\section*{The excess-acceptor assumption in trap-limited copper diffusion}

\subsection*{Statement}

Interstitial copper, Cu$_i^+$, diffuses in p-type silicon with the diffusivity $D_{\mathrm{int}}$ and forms immobile, neutral pairs with ionised acceptors. Let $c$ be the concentration of Cu$_i^+$, $P$ that of the pairs, $C=c+P$ that of all copper, and $N_A$ that of all acceptors, paired and unpaired. The effective diffusivity $D_{\mathrm{eff}}$ is defined by the copper flux $\mathbf J=-D_{\mathrm{eff}}\nabla C$. With the pairing constant $K$, which has the dimension of a volume, let
\begin{equation}
\kappa=KN_A,\qquad \theta=\frac{\kappa}{1+\kappa},\qquad x=\frac{C}{N_A}.
\label{eq:defs}
\end{equation}

\textbf{Leading result.} If pairing is in local equilibrium and acceptors are in excess of copper, $x\to0$, then
\begin{equation}
D_{\mathrm{eff}}=D_0=\frac{D_{\mathrm{int}}}{1+KN_A}.
\label{eq:leading}
\end{equation}

\textbf{First correction.} If the excess is dropped as an assumption and local equilibrium is kept, then
\begin{equation}
D_{\mathrm{eff}}=D_0\left[1+(1+2\theta^2)\frac{C}{N_A}+O(x^2)\right].
\label{eq:first}
\end{equation}
The term $2\theta^2C/N_A$ comes from the consumption of free acceptors by pairs. The term $C/N_A$ comes from the electric field that a copper gradient sets up through the holes. Both terms are positive, so to this order a finite copper load speeds up diffusion.

\textbf{Size.} Consider a model of aluminium-doped silicon at 330 K with $N_A=$ 10¹⁶ cm$^{-3}$, an assumed total copper concentration $C=$ 5 × 10¹⁴ cm$^{-3}$, and an assumed pairing constant $K=$ 10⁻¹⁵ cm$^3$. The first correction raises $D_{\mathrm{eff}}$ by 13.3 \%. Of this, 8.26 \% is due to acceptor consumption and 5 \% to the field.

\subsection*{Premises}

\begin{enumerate}
\item Pairing is in local equilibrium and obeys the law of mass action with a constant $K$; activities are replaced by concentrations.
\item The acceptors are immobile and uniformly distributed. Every unpaired acceptor carries the charge $-q$, where $q>0$ is the elementary charge.
\item Holes, of concentration $p$, are nondegenerate. Electrons and charged species other than holes, Cu$_i^+$ and unpaired acceptors are left out.
\item The net electric current is zero, and the hole diffusivity $D_h$ is taken in the limit $D_h/D_{\mathrm{int}}\to\infty$.
\item The crystal is locally neutral.
\item $D_{\mathrm{int}}$ is constant, and copper and holes obey the Einstein relation.
\end{enumerate}

These premises hold throughout, except that the fifth is relaxed in the section on neutrality. The excess of acceptors is not among them; it is the assumption under examination.

\subsection*{Where the assumption enters}

The concentration of unpaired acceptors is $N_A-P$. Mass action therefore reads
\begin{equation}
P=Kc\,(N_A-P).
\label{eq:mass}
\end{equation}
The first use of the assumption is the replacement of $N_A-P$ by $N_A$. It makes $P=KN_Ac$ and $C=(1+KN_A)c$, so that the mobile fraction $c/C$ no longer depends on the copper concentration.

The second use concerns the charge balance. Neutrality requires $p+c=N_A-P$, hence
\begin{equation}
p=N_A-P-c=N_A-C.
\label{eq:neutral}
\end{equation}
One copper atom removes one hole whether it is paired or not: an unpaired ion supplies a positive charge, and a pair removes a negative one. The replacement of $p$ by $N_A$ makes the hole concentration uniform and removes the internal field.

With both replacements, copper moves by diffusion of its mobile part, and
\begin{equation}
\mathbf J=-D_{\mathrm{int}}\nabla c=-\frac{D_{\mathrm{int}}}{1+KN_A}\nabla C,
\end{equation}
which proves \eqref{eq:leading}. To find the first correction, both replacements have to be undone, since both alter $D_{\mathrm{eff}}$ in first order in $C/N_A$.

\subsection*{Proof of the correction}

\textbf{Field.} The hole flux is
\begin{equation}
\mathbf J_h=-D_h\left(\nabla p-\frac{q\mathbf E}{k_BT}\,p\right),
\end{equation}
where $\mathbf E$ is the electric field. Solved for the field, it gives
\begin{equation}
\frac{q\mathbf E}{k_BT}=\nabla\ln p+\frac{\mathbf J_h}{D_hp}.
\end{equation}
Zero net current means $\mathbf J_h=-\mathbf J$. The copper flux stays finite as $D_h$ grows, so the last term vanishes in the limit of the fourth premise. With \eqref{eq:neutral},
\begin{equation}
\frac{q\mathbf E}{k_BT}=\nabla\ln p=-\frac{\nabla C}{N_A-C}.
\label{eq:field}
\end{equation}
The field points from high to low copper concentration and drives the positive ions in that direction.

\textbf{Flux.} Diffusion and drift of Cu$_i^+$ together give
\begin{equation}
\mathbf J=-D_{\mathrm{int}}\left(\nabla c-\frac{q\mathbf E}{k_BT}\,c\right)
=-D_{\mathrm{int}}\left(\frac{dc}{dC}+\frac{c}{N_A-C}\right)\nabla C.
\label{eq:flux}
\end{equation}
The bracket after the second equality sign is $D_{\mathrm{eff}}/D_{\mathrm{int}}$.

\textbf{Mobile concentration.} Let $y=c/N_A$. Equation \eqref{eq:mass} gives $P/N_A=\kappa y/(1+\kappa y)$, and therefore
\begin{equation}
x=y+\frac{\kappa y}{1+\kappa y}.
\label{eq:xy}
\end{equation}
Multiplication by $1+\kappa y$ yields the quadratic equation $\kappa y^2+by-x=0$ with $b=1+\kappa(1-x)$. Its nonnegative root is
\begin{equation}
y=\frac{\sqrt{b^2+4\kappa x}-b}{2\kappa}.
\label{eq:root}
\end{equation}
Differentiation of \eqref{eq:xy} gives $dx/dy=1+\kappa/(1+\kappa y)^2$. Since $dc/dC=dy/dx$, the effective diffusivity for $0\le x<1$ is
\begin{equation}
\frac{D_{\mathrm{eff}}}{D_{\mathrm{int}}}
=\frac{1}{1+\kappa/(1+\kappa y)^2}+\frac{y}{1-x}.
\label{eq:full}
\end{equation}

\textbf{Expansion.} For small $y$, \eqref{eq:xy} becomes
\begin{equation}
x=(1+\kappa)y-\kappa^2y^2+\kappa^3y^3+O(y^4).
\end{equation}
Inserting a power series for $y$ and matching the powers of $x$ gives
\begin{equation}
(1+\kappa)y=x+\theta^2x^2+(2\theta^4-\theta^3)x^3+O(x^4).
\label{eq:series}
\end{equation}
The diffusion part of $D_{\mathrm{eff}}/D_0$ is the derivative of this series,
\begin{equation}
(1+\kappa)\frac{dy}{dx}=1+2\theta^2x+3(2\theta^4-\theta^3)x^2+O(x^3).
\end{equation}
The drift part is
\begin{equation}
\frac{(1+\kappa)y}{1-x}=x+(1+\theta^2)x^2+O(x^3).
\end{equation}
Their sum is
\begin{equation}
\frac{D_{\mathrm{eff}}}{D_0}=1+(1+2\theta^2)x
+(1+\theta^2-3\theta^3+6\theta^4)x^2+O(x^3).
\label{eq:second}
\end{equation}
The terms up to first order are \eqref{eq:first}, which completes the proof.

\subsection*{Limits of weak and strong pairing}

Since $0<\theta<1$ for every positive $K$, the coefficient of the first correction lies between 1 and 3:
\begin{equation}
\frac{C}{N_A}<(1+2\theta^2)\frac{C}{N_A}<\frac{3C}{N_A}.
\label{eq:bounds}
\end{equation}
The lower bound is approached for $\kappa\to0$. Pairs are then absent, $y=x$, and \eqref{eq:full} becomes $D_{\mathrm{eff}}=D_{\mathrm{int}}/(1-x)$. The whole correction is due to the field.

The upper bound is approached for $\kappa\to\infty$. At fixed $x<1$, the mobile concentration $y$ then tends to zero, while \eqref{eq:xy} gives $\kappa y\to x/(1-x)$. The diffusion part of $D_{\mathrm{eff}}/D_0$ tends to $(1+\kappa y)^2=1/(1-x)^2$, and the drift part tends to $x/(1-x)^2$. Hence
\begin{equation}
\frac{D_{\mathrm{eff}}}{D_0}\to\frac{1+x}{(1-x)^2}=1+3x+5x^2+O(x^3).
\label{eq:strong}
\end{equation}
In this limit two thirds of the first correction come from acceptor consumption and one third from the field.

\subsection*{Evaluation for the aluminium-doped model}

The model values give $\kappa=$ 10, $\theta=$ 0.909 and $C/N_A=$ 0.0500. With an assumed interstitial diffusivity $D_{\mathrm{int}}=$ 5 × 10⁻⁷ cm$^2$\,s$^{-1}$, the leading result is $D_0=$ 4.55 × 10⁻⁸ cm$^2$\,s$^{-1}$. The first correction changes it to 5.15 × 10⁻⁸ cm$^2$\,s$^{-1}$, and the closed form \eqref{eq:full} gives 5.19 × 10⁻⁸ cm$^2$\,s$^{-1}$. The ratio $D_{\mathrm{eff}}/D_0$ is 1.133 to first order and 1.142 in the closed form. The part left over after the first correction is less than a tenth of that correction.

$C/N_A$ is varied in the figure, which shows $D_{\mathrm{eff}}/D_0$ in the closed form and to first order at fixed $KN_A=$ 10, together with the limits $\kappa\to0$ and $\kappa\to\infty$. The closed form runs between the two limits and rises increasingly above the first-order line. At the load of the model, $C/N_A=$ 0.0500, the closed form and the first-order line are still close together.

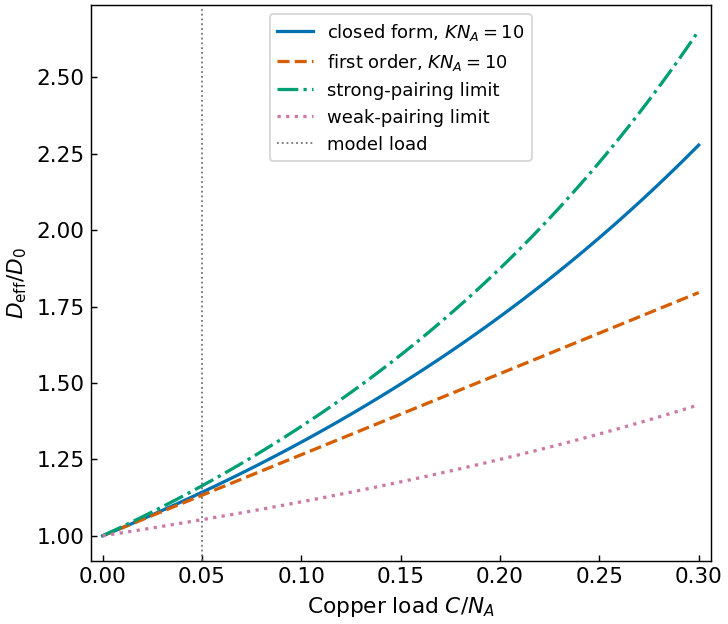

The assumed value of $K$ affects $D_0$ and the relative correction differently. The table repeats the calculation with assumed pairing constants ten times smaller and ten times larger, at the same $C$ and $N_A$. The last two columns give the increase of $D_{\mathrm{eff}}$ over $D_0$.

\begin{center}
\begin{tabular}{lllll}
\hline
$K$ (cm$^3$) & $KN_A$ & $D_0/D_{\mathrm{int}}$ & first order (\%) & closed form (\%)\\
\hline
10⁻¹⁶ & 1 & 0.500 & 7.50 & 7.83\\
10⁻¹⁵ & 10 & 0.0909 & 13.3 & 14.2\\
10⁻¹⁴ & 100 & 0.00990 & 14.8 & 16.1\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $K$ grows by a factor of 100, while the first correction grows by less than a factor of two. By \eqref{eq:bounds}, the first correction at this copper load lies between 5 \% and 15 \% for every positive $K$.

A tolerance can be turned into a copper concentration. If the first correction is to stay below a fraction $\tau$, then
\begin{equation}
C<\frac{\tau N_A}{1+2\theta^2}.
\end{equation}
For a tolerance of 5 \%, the model allows $C$ up to 1.88 × 10¹⁴ cm$^{-3}$. The condition $C<\tau N_A/3$ suffices for every positive $K$ and gives 1.67 × 10¹⁴ cm$^{-3}$.

\subsection*{Consequences for three measurements}

\textbf{Stationary flux through a slab.} Let the faces of a slab of thickness $L$ be held at total copper concentrations $C_0$ and zero, with $C_0<N_A$. The stationary flux is the same at every depth, and integration of $J=-D_{\mathrm{eff}}\,dC/dz$ over the thickness gives
\begin{equation}
J=\frac1L\int_0^{C_0}D_{\mathrm{eff}}(C)\,dC
=\frac{D_0C_0}{L}\left[1+\frac{1+2\theta^2}{2}\frac{C_0}{N_A}+O\!\left(\frac{C_0^2}{N_A^2}\right)\right].
\label{eq:slab}
\end{equation}
To first order in $C_0/N_A$, the relative correction is half of that at the loaded face, because a diffusivity linear in $C$ is averaged over all concentrations from zero to $C_0$. For $C_0$ equal to the copper concentration of the model, it is 6.63 \% to first order and 6.95 \% by integration of the closed form.

\textbf{Exchange of labelled copper.} Let $C$ be uniform and let a fraction $f$ of the copper, which varies in space, carry an isotopic label. Labelled and unlabelled copper are given the same $K$ and $D_{\mathrm{int}}$. Then $\nabla p=0$ and the field vanishes. The concentration of labelled interstitials is $fc$, that of all labelled copper is $fC$, and the labelled flux is $-D_{\mathrm{int}}c\nabla f$. The label therefore spreads with the diffusivity
\begin{equation}
D^*=D_{\mathrm{int}}\frac{c}{C}=D_0\left[1+\theta^2\frac{C}{N_A}+O(x^2)\right],
\end{equation}
where the last step uses \eqref{eq:series}. In the model, the first correction to $D^*$ is 4.13 \%. The correction to $D_{\mathrm{eff}}$ is larger because a gradient of total copper changes the mobile fraction from place to place and sets up a field.

\textbf{Pairing constant from a measured diffusivity.} Suppose that $D_{\mathrm{eff}}$ is measured at the concentration $C$, that $D_{\mathrm{int}}$ is known, and that \eqref{eq:leading} is solved for the pairing constant. The apparent value $K_{\mathrm{app}}$ satisfies
\begin{equation}
1+K_{\mathrm{app}}N_A=\frac{D_{\mathrm{int}}}{D_{\mathrm{eff}}}
=(1+\kappa)\left[1-(1+2\theta^2)x+O(x^2)\right].
\end{equation}
Subtraction of 1 and division by $\kappa$ give
\begin{equation}
\frac{K_{\mathrm{app}}}{K}=1-\left(\frac1\theta+2\theta\right)\frac{C}{N_A}+O(x^2).
\label{eq:kapp}
\end{equation}
The apparent constant is too small. The bracket has its minimum $2\sqrt2$ at $\theta=1/\sqrt2$, so to first order the relative error is at least $2\sqrt2\,C/N_A$. In the model, $K_{\mathrm{app}}/K$ is 0.854 to first order and 0.863 from the closed form.

If $K=K_0\exp(E_b/k_BT)$ with a known prefactor $K_0$, then a small relative error of $K$ changes the binding energy $E_b$ by $k_BT$ times that error. At 330 K, the first-order error in \eqref{eq:kapp} makes the apparent binding energy too low by 4.15 meV.

\subsection*{Neutrality and the length of the profile}

The field term in \eqref{eq:first} rests on local neutrality. Its dependence on the length of the copper profile follows from Poisson's equation. Let $\varepsilon$ be the static permittivity and
\begin{equation}
L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N_A}}
\end{equation}
the Debye length. Write $p=N_A-\eta$, where $\eta$ is the local loss of holes. In one dimension the charge density is $q(p+c-N_A+P)=q(C-\eta)$. With $qE/k_BT=d\ln p/dz$, Poisson's equation to first order in $C/N_A$ reads
\begin{equation}
C-\eta=-L_D^2\frac{d^2\eta}{dz^2}.
\end{equation}
For a Fourier component of $C$ with wavenumber $k$, the solution is
\begin{equation}
\eta=\frac{C}{1+k^2L_D^2}.
\end{equation}
Neutrality corresponds to $\eta=C$. The field of this component is thus reduced by the factor $1/(1+k^2L_D^2)$, while the relation between $c$ and $C$ in \eqref{eq:mass} is unchanged.

The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute), and the model assumes the same value at 330 K. This gives $L_D=$ 42.9 nm. The field of a component is halved at $kL_D=1$, which is a wavelength of 269 nm. For wavelengths much longer than this, the factor tends to 1 and \eqref{eq:first} applies with its full field term.